\section*{Question: how long does a trapped gas disc take to dissolve between imprint drops?}

\begin{quote}
In ultraviolet imprint, resist drops spread under a template and merge, and they leave a carbon dioxide void between them. My void is a disc that spans the whole resist gap. Its initial radius is \(R_0=\) 5 \(\mu\)m. The gas can leave only sideways, by diffusing through the liquid resist towards a rim at radius \(b\), where the dissolved concentration is held fixed.

I think the lifetime should be
\begin{equation}
T=\frac{c_g R_0^2}{4D\,\Delta c}\left(2\ln\frac{b}{R_0}+1\right),
\label{eq:claim}
\end{equation}
with \(c_g\) the gas density in the void, \(D\) the diffusivity in the resist and \(\Delta c\) the dissolved concentration at the void edge minus that at the rim. I can see where a logarithm comes from, but not the \(+1\). Is the formula right, can it be reached in two different ways, and what does each way assume?
\end{quote}

\section*{Answer}

The formula is right under the premises below. The first route finds the concentration profile and follows the shrinking edge. The second never solves for the profile: it adds up the diffusive flux through each fixed circle over the whole life of the void.

\subsection*{Premises and conventions}

Let \(r\) be the distance from the centre of the disc and \(R(t)\) the radius of the void, with \(R(0)=R_0<b\). Both \(c_g\) and \(\Delta c\) are amounts of substance per volume, and \(\Delta c>0\).

\begin{enumerate}
\item The gap height is constant, the void edge is a vertical circular wall, and template and substrate take up no gas. The concentration then depends on \(r\) and \(t\) alone.
\item The void holds pure gas at constant pressure and temperature, so \(c_g\) is constant. The liquid at the edge is in equilibrium with this gas, so \(\Delta c\) is constant too.
\item The liquid is incompressible, dissolved gas adds no volume to it, and it follows the retreating edge. New liquid enters through the rim.
\item Diffusion is quasi-steady, in the sense defined next.
\end{enumerate}

Let \(u(r,t)\) be the dissolved concentration minus its value at the rim. Then \(u(R,t)=\Delta c\) and \(u(b,t)=0\). Incompressibility gives the liquid the gap-averaged radial velocity \(R\dot R/r\), where the dot is a time derivative. With this velocity used for the transport of dissolved gas, the film obeys
\begin{equation}
\frac{\partial u}{\partial t}+\frac{R\dot R}{r}\frac{\partial u}{\partial r}
=\frac{D}{r}\frac{\partial}{\partial r}\left(r\frac{\partial u}{\partial r}\right).
\label{eq:transport}
\end{equation}
The quasi-steady premise drops both terms on the left:
\begin{equation}
\frac{\partial}{\partial r}\left(r\frac{\partial u}{\partial r}\right)=0,
\qquad R<r<b.
\label{eq:steady}
\end{equation}

The second equation needed is the gas balance at the edge. Per unit gap height the void contains \(\pi R^2c_g\). The liquid moves with the edge, so gas crosses the edge by diffusion alone. The outward flux density is \(-D\,\partial u/\partial r\), and it acts on a circumference \(2\pi R\). Hence
\begin{equation}
\frac{d}{dt}\left(\pi R^2c_g\right)=2\pi R D\left.\frac{\partial u}{\partial r}\right|_{r=R^+}
\quad\Longrightarrow\quad
c_gR\dot R=D\left.r\frac{\partial u}{\partial r}\right|_{r=R^+}.
\label{eq:edge}
\end{equation}
The superscript plus means the liquid side of the edge.

\subsection*{Route 1: find the profile, then follow the edge}

Equation \eqref{eq:steady} says that \(r\,\partial u/\partial r\) does not depend on \(r\). Its solutions are a constant plus a multiple of \(\ln r\), and the two boundary values select
\begin{equation}
u(r,t)=\Delta c\,\frac{\ln(b/r)}{\ln(b/R)}.
\label{eq:profile}
\end{equation}
Differentiation gives
\begin{equation}
r\frac{\partial u}{\partial r}=-\frac{\Delta c}{\ln(b/R)}.
\end{equation}
Insert this in the edge balance \eqref{eq:edge}:
\begin{equation}
R\dot R=-\frac{D\,\Delta c}{c_g\ln(b/R)}.
\label{eq:ode}
\end{equation}
The right side is negative, so the void shrinks. Separate the variables and integrate from the start to the moment when the radius has fallen to \(R\):
\begin{equation}
t(R)=\frac{c_g}{D\,\Delta c}\int_R^{R_0}x\ln\frac{b}{x}\,dx.
\label{eq:time}
\end{equation}
Integration by parts gives the antiderivative
\begin{equation}
\int x\ln\frac{b}{x}\,dx=\frac{x^2}{2}\ln\frac{b}{x}+\int\frac{x}{2}\,dx
=\frac{x^2}{4}\left(2\ln\frac{b}{x}+1\right).
\end{equation}
Therefore
\begin{equation}
t(R)=\frac{c_g}{4D\,\Delta c}\left[R_0^2\left(2\ln\frac{b}{R_0}+1\right)
-R^2\left(2\ln\frac{b}{R}+1\right)\right].
\label{eq:history}
\end{equation}
As \(R\to0\), the product \(R^2\ln(b/R)\) tends to zero and the second term vanishes. What remains is
\begin{equation}
T=\frac{c_gR_0^2}{4D\,\Delta c}\left(2\ln\frac{b}{R_0}+1\right).
\end{equation}

This also locates the \(+1\). Had the logarithm in \eqref{eq:ode} been frozen at its initial value, the lifetime would have come out as \(c_gR_0^2\ln(b/R_0)/(2D\,\Delta c)\). But the diffusion path from edge to rim lengthens while the void shrinks. The growth of \(\ln(b/R)\) adds \(c_gR_0^2/(4D\,\Delta c)\), which is the \(+1\).

\subsection*{Route 2: add up the flux through fixed circles}

Extend \(u\) into the void by giving it the constant value \(\Delta c\) for \(r<R\). This extended function is continuous. Now fix a radius \(r\) and watch what happens there.

While \(r<R(t)\), the circle lies inside the void and \(\partial u/\partial r=0\). After the edge has passed, the circle lies in the liquid. By \eqref{eq:steady}, the product \(r\,\partial u/\partial r\) has the same value there as at the edge, and \eqref{eq:edge} makes it \(c_gR\dot R/D\). Both cases fit into one statement:
\begin{equation}
-Dr\frac{\partial u}{\partial r}
=-\frac{d}{dt}\left[\frac{c_g}{2}\min(R,r)^2\right].
\label{eq:circle}
\end{equation}
For \(r<R\) the bracket is constant, and for \(r>R\) its derivative is \(c_gR\dot R\).

The extended \(u\) falls from \(\Delta c\) at the centre to zero at the rim. At every instant, therefore,
\begin{equation}
\Delta c=\int_0^b\left(-\frac{\partial u}{\partial r}\right)dr.
\label{eq:drop}
\end{equation}
Because \(r\,\partial u/\partial r\) is uniform in the liquid and \(u\) must fall there, the integrand is nowhere negative. Integrate \eqref{eq:drop} over time from \(0\) to \(t\). For a non-negative integrand the order of the two integrations may be exchanged (Tonelli's theorem), and \eqref{eq:circle} then does the time integral:
\begin{equation}
\Delta c\,t=\frac{c_g}{2D}\int_0^b
\frac{\min(R_0,r)^2-\min(R(t),r)^2}{r}\,dr.
\label{eq:sum}
\end{equation}
The right side cannot exceed its value for \(R(t)=0\), which is finite, whereas the left side grows in proportion to \(t\). So the void must vanish at a finite time \(T\). Setting \(R(T)=0\) gives
\begin{equation}
\Delta c\,T=\frac{c_g}{2D}\left[\int_0^{R_0}r\,dr+\int_{R_0}^{b}\frac{R_0^2}{r}\,dr\right]
=\frac{c_g}{2D}\left[\frac{R_0^2}{2}+R_0^2\ln\frac{b}{R_0}\right].
\label{eq:two}
\end{equation}
Division by \(\Delta c\) yields \eqref{eq:claim} again.

Here the two terms have a geometrical meaning. The logarithm comes from circles outside the original void, each of which passes the entire gas content. The \(+1\) comes from circles inside it. A circle of radius \(r<R_0\) passes only the gas that is left when the edge reaches it, in proportion to \(r^2\).

\subsection*{Numbers for a model void}

Take carbon dioxide at 300 K and 1 atm. The ideal gas law, with \(R_{\rm gas}\) the molar gas constant, \(p\) the pressure and \(\Theta\) the temperature, gives
\begin{equation}
c_g=\frac{p}{R_{\rm gas}\Theta},
\end{equation}
which is 40.6 mol/m\(^3\). The other parameters are assumed: a rim at \(b=\) 20 \(\mu\)m, a diffusivity \(D=\) 1000 \(\mu\)m\(^2\)/s and a dissolved excess \(\Delta c=\) 0.2 mol/m\(^3\). The small excess describes a resist that already holds dissolved carbon dioxide at the rim. The results belong to this model and not to a particular resist.

The lifetime is \(T=\) 4.79 s. With the logarithm frozen at its initial value it would be 3.52 s. Equation \eqref{eq:history} gives the course of the shrinkage:

\begin{center}
\begin{tabular}{lll}
Radius left & Gas left & Elapsed time (s)\\
\hline
\(3R_0/4\) & \(9/16\) & 1.68\\
\(R_0/2\) & \(1/4\) & 3.15\\
\(R_0/4\) & \(1/16\) & 4.27\\
\(0\) & \(0\) & 4.79
\end{tabular}
\end{center}

By \eqref{eq:ode}, the area \(\pi R^2\) is lost at the rate \(2\pi D\,\Delta c/[c_g\ln(b/R)]\), which decreases as the void shrinks. The edge speed is \(D\,\Delta c/[c_gR\ln(b/R)]\). Its denominator contains \(R\ln(b/R)\), whose derivative \(\ln(b/R)-1\) is positive for \(R<b/e\), with \(e\) the base of natural logarithms. The model void starts below that radius, so its edge speeds up throughout while its gas loss slows down.

Integrating \eqref{eq:ode} with the growing logarithm \(\ln(b/R)\), and again with the logarithm frozen at \(\ln(b/R_0)\), gives the two curves of elapsed time against the radius left, for \(R_0=\) 5 \(\mu\)m, \(b=\) 20 \(\mu\)m, \(D=\) 1000 \(\mu\)m\(^2\)/s, \(\Delta c=\) 0.2 mol/m\(^3\) and \(c_g=\) 40.6 mol/m\(^3\). They start together at \(R=R_0\) and separate as the void shrinks. Towards \(R=0\) the gap approaches 1.27 s, which is the contribution of the \(+1\).

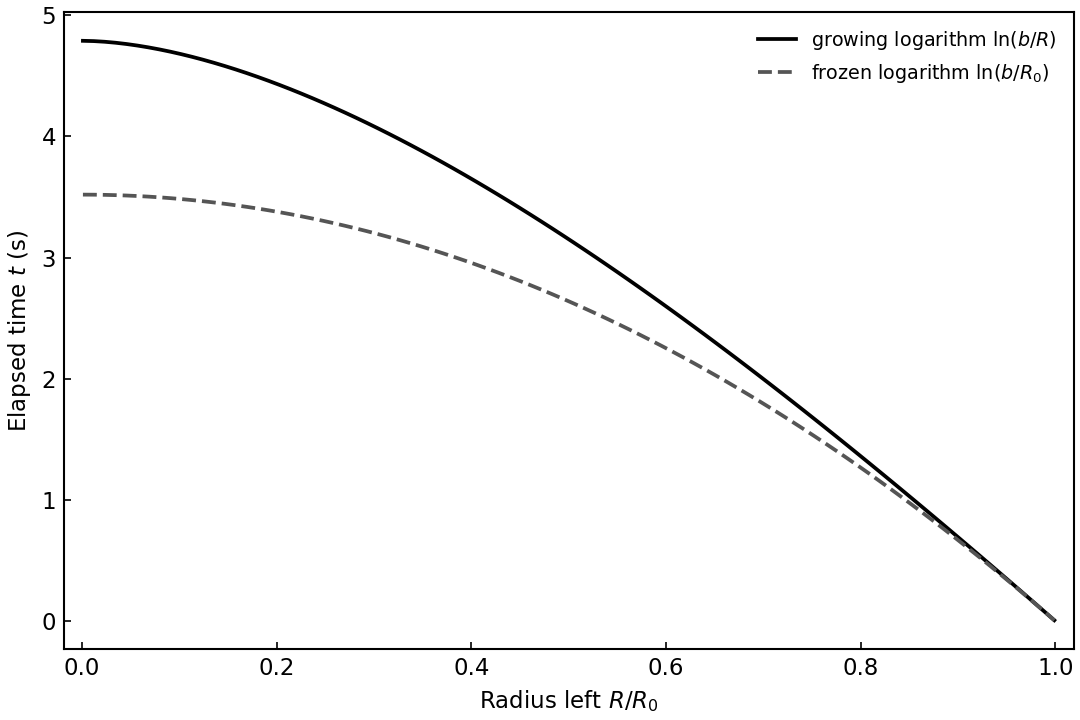

The rim position enters through the logarithm. Doubling \(b\) at fixed \(R_0\) adds \(c_gR_0^2\ln2/(2D\,\Delta c)\), here 1.76 s.

\subsection*{Two checks on the quasi-steady premise}

\textbf{Convection.} Keep the convective term in \eqref{eq:transport}, drop the time derivative, and write \(g=r\,\partial u/\partial r\). Then
\begin{equation}
\frac{dg}{dr}=\frac{R\dot R}{D}\,\frac{g}{r}.
\end{equation}
With \(R\dot R\) taken from \eqref{eq:ode}, the solution is a power of \(r\) with exponent \(-\Delta c/[c_g\ln(b/R)]\). Between edge and rim \(g\) changes by the factor
\begin{equation}
\frac{g(b)}{g(R)}=\left(\frac{R}{b}\right)^{\Delta c/[c_g\ln(b/R)]}=e^{-\Delta c/c_g},
\end{equation}
whatever the radius of the void. Without convection the factor is 1. In the model the departure from 1 is 0.49\%.

\textbf{Storage.} The profile \eqref{eq:profile} itself holds dissolved gas. Per unit gap height, the excess in the film at the start is
\begin{equation}
2\pi\int_{R_0}^b r\,u\,dr
=\pi\,\Delta c\left[\frac{b^2-R_0^2}{2\ln(b/R_0)}-R_0^2\right].
\end{equation}
Divided by the initial gas content \(\pi R_0^2c_g\), this becomes
\begin{equation}
\frac{\Delta c}{c_g}\left[\frac{(b/R_0)^2-1}{2\ln(b/R_0)}-1\right],
\end{equation}
which is 2.2\% in the model. Thus a small \(\Delta c/c_g\) does not suffice by itself: the bracket grows without bound as \(b/R_0\) increases, so the rim must not be too far away for the given excess.

\subsection*{What each route assumes}

Both routes rest on the four premises at the top, and in particular on \eqref{eq:steady} and \eqref{eq:edge}. Their agreement therefore checks the mathematics, including the \(+1\), but not those physical premises. They differ in what they need beyond them.

\textbf{Route 1} needs the explicit solution for the film at every intermediate radius. The logarithmic profile requires a uniform \(D\). In return the route gives the rate of shrinkage at each radius. It also accepts an excess that depends on the void radius: \(\Delta c(R)\) replaces \(\Delta c\) in \eqref{eq:ode} and moves under the integral,
\begin{equation}
T=\frac{c_g}{D}\int_0^{R_0}\frac{x\ln(b/x)}{\Delta c(x)}\,dx.
\end{equation}

\textbf{Route 2} needs no profile. It needs a continuous \(u\) with a known total drop from centre to rim and a slope of one sign. It accepts a diffusivity that depends on position. If \(D(r)\) is fixed in space, the steady condition makes \(D(r)\,r\,\partial u/\partial r\) uniform in the liquid, and the same steps give
\begin{equation}
T=\frac{c_g}{2\,\Delta c}\int_0^b\frac{\min(R_0,r)^2}{r\,D(r)}\,dr.
\end{equation}
For constant \(\Delta c\) and uniform \(D\), both integrals reduce to \eqref{eq:claim}.